Response of the Gutzwiller factor q in a spin-polarised band

The question. A one-band Hubbard model at zero temperature has fixed spin fillings n↑ = 0.6 and n↓ = 0.3, with n = n↑ + n↓. Assume a flat density of states of width W = 2 eV and a repulsion U = 4 eV. How does the band narrowing respond when U, W or the fillings change?

Where q comes from. A site is doubly occupied with probability d, singly occupied by spin s with p_s = n_s − d, and empty with h = 1 − n + d. The trial state multiplies Fermi-sea amplitudes by g per double occupancy. Our premise, the Gutzwiller approximation, counts configurations without intersite correlations, giving g² = d·h/(p↑p↓). Each end of a hop contributes √(p_s·h) + √(d·p_−s), for the opposite spin absent or present, divided by the uncorrelated value √(n_s(1 − n_s)). Hence

q_s = [√(p_s·h) + √(d·p_−s)]²/[n_s(1 − n_s)].

The energy per site is E = Σ_s q_s e0_s + Ud, with e0_s the uncorrelated kinetic energy. At n↑ = n↓ = 1/2, g = 2d/(1 − 2d) and q = 8d(1 − 2d) = 4g/(1 + g)².

Which spin narrows more. Since n_s(1 − n_s) = (p_s + d)(h + p_−s), expanding gives

1 − q_s = Δ²/[n_s(1 − n_s)], with Δ = √(p↑p↓) − √(d·h).

The spin farther from filling 1/2 therefore narrows more. Here (1 − q↑)/(1 − q↓) = 7/8 for any U > 0.

What fixes d. The flat band has e0_s = −W·n_s(1 − n_s)/2, so E/W = constant + Δ² + u·d, with u = U/W. Stationarity requires

u = −∂(Δ²)/∂d = (1 − g)[n − 2d + (1 − n + 2d)/g].  (1)

The curvature K = ∂²(Δ²)/∂d² is

K = 4 + ½√(p↑p↓·d·h)·[(1/d − 1/h)² + (1/p↑ − 1/p↓)² + 2(1/d + 1/h)(1/p↑ + 1/p↓)].

It is positive, so a root of (1) is the unique minimum. For our model d = 0.0133, K = 45.9, q↑ = 0.426 and q↓ = 0.344.

Changing U or W. To first order, (1) gives δd = −δu/K and δ(Δ²) = −u·δd, so

δq_s = −u·δu/[K·n_s(1 − n_s)].  (2)

Raising U lowers both factors; raising W raises both. The minority response is 8/7 of the majority response.

Changing the fillings. For n < 1 the right side of (1) diverges as d → 0. Thus U → ∞ empties the doubly occupied sites and leaves

q_s = (1 − n)/(1 − n_s),  (3)

the empty fraction of the sites that the Pauli principle leaves open to spin s. This limit predicts that flipping spins from down to up raises q↑ and lowers q↓, whereas removing down electrons raises both.

The calculation. Each entry is (δq↑, δq↓), predicted as above and then calculated by solving (1) anew.

• U raised to 4.4 eV: (2) predicts (-0.036, -0.042); calculated (-0.031, -0.035).

• W raised to 2.2 eV: (2) predicts (+0.033, +0.038); calculated (+0.039, +0.044).

• Spins flipped to n↑ = 0.65, n↓ = 0.25: (3) predicts (+0.036, -0.010); calculated (+0.024, -0.011).

• n↓ alone lowered to 0.25: (3) predicts (+0.125, +0.057); calculated (+0.125, +0.081).

Every predicted sign holds.

The plot below shows q↑ and q↓ against U at fixed n↑ = 0.6, n↓ = 0.3 and W = 2 eV, with the tangents (2) at U = 4 eV. Both factors fall from 1 toward the limits (3), 0.250 and 0.143, with the minority spin lower at every U > 0. The curves bend upward from their tangents, so (2) overestimates the drop when u rises and underestimates the gain when u falls.

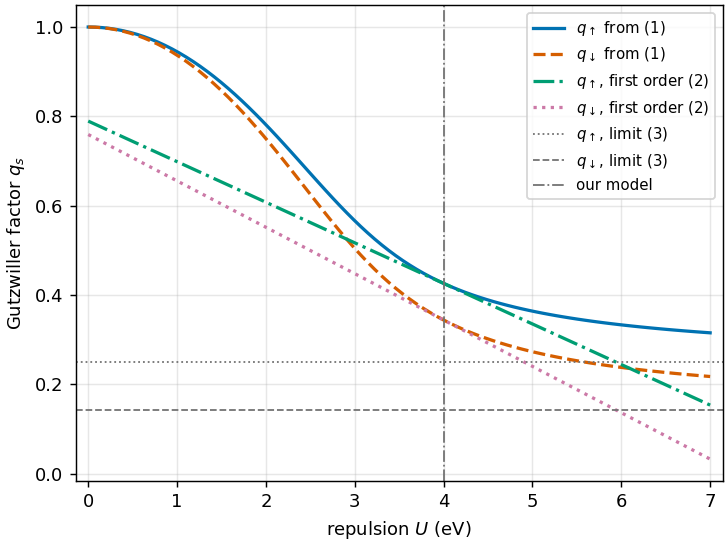

Filling the last holes. Raise n↑ alone to 0.7, so that n = 1 and h = d. As d → 0, the right side of (1) now tends to the finite value

u_c = 1 + 2√(n↑n↓) = 1.92.

For u ≥ u_c the minimum lies at d = 0, where Δ² = n↑n↓ = n_s(1 − n_s) and both factors vanish. This is the Brinkman–Rice transition at fixed polarisation. Our u = 2.0 exceeds u_c, so the added electrons drive q↑ and q↓ to zero.